# Energy loss of a fast electron

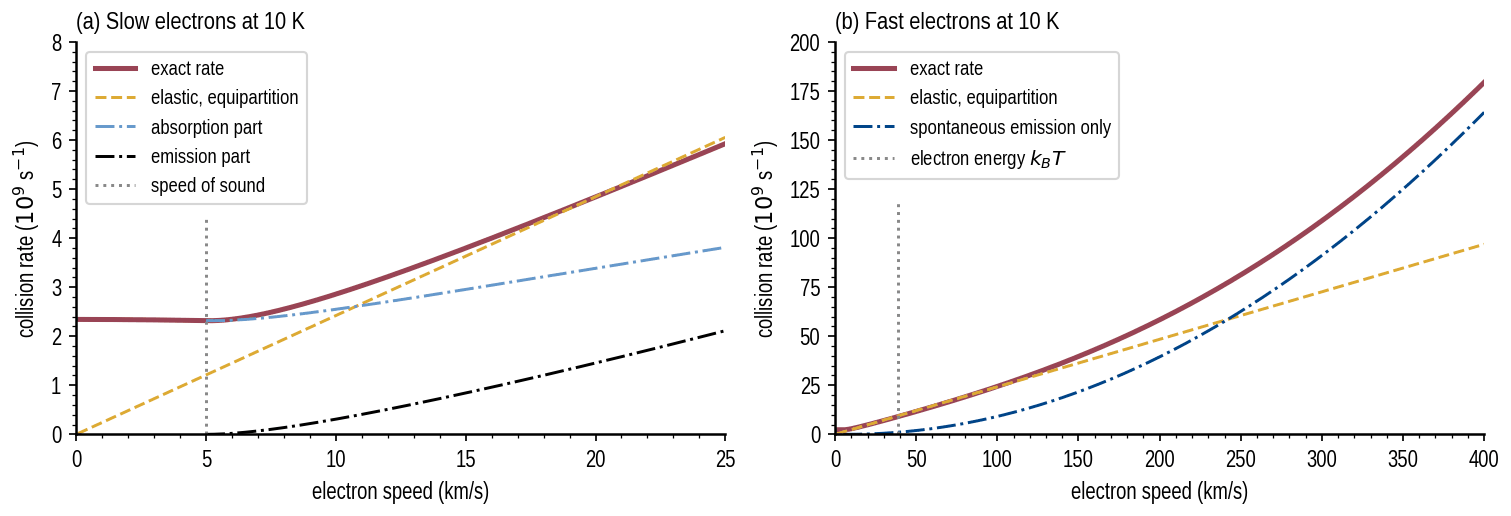

A collision rate tells how often an electron is scattered, but not how fast it loses energy. For fast electrons, the second rate can be estimated from the first.

The curves are calculated for a model semiconductor with round parameters, in which electrons in a parabolic band scatter only from longitudinal sound waves at 10 K. An electron can absorb a phonon, emit one because phonons of that mode are already present (stimulated emission), or emit one spontaneously. In panel (b), the gap between the dark red and blue curves is the combined rate of the first two processes.

That gap contributes to the collision rate but hardly to the energy loss. When the electron speed $v$ is far above the speed of sound $s$, absorption and stimulated emission involve nearly the same range of phonons at nearly equal rates. The energy gained in one is almost entirely given back in the other. What remains is spontaneous emission, the blue curve.

We now need the energy carried off by a typical emitted phonon. For electron mass $m$, momentum conservation limits the phonon momentum to nearly $2mv$, so the phonon energy is at most about $2mvs$. In this model the spontaneous rate per interval of phonon momentum grows as the square of that momentum, which places the mean at three quarters of the maximum. Each emission therefore removes, on average, the fraction

$$\frac{\tfrac{3}{4}\,(2mvs)}{\tfrac{1}{2}mv^2}=\frac{3s}{v}$$

of the electron's kinetic energy.

Take $v = 200$ km/s. The dotted line in panel (a) supplies $s$, and the fraction comes to 0.075. Multiply it by the height of the blue curve at 200 km/s in panel (b). The electron loses energy at a fractional rate of about $3\times10^{9}$ s$^{-1}$, which corresponds to a time scale of about 0.3 ns. Dividing the dark red height at the same speed by this rate gives the number of collisions in that time: about twenty. The direction of motion is thus scrambled long before the energy is spent.

The neglect of heating by the lattice can be checked in the same panel. The dotted line there marks the speed at which the kinetic energy equals $k_BT$. Squaring the ratio of 200 km/s to that speed shows that our electron has about 26 times this energy.

Now repeat the estimate at 400 km/s. Each emission takes only half as large a fraction of the energy, but the blue curve has risen about fourfold. The fractional loss rate therefore doubles: the faster electron sheds its energy in relative terms more quickly, although each phonon matters less to it. In a real crystal, an electron with enough energy to emit optical phonons can lose energy faster still.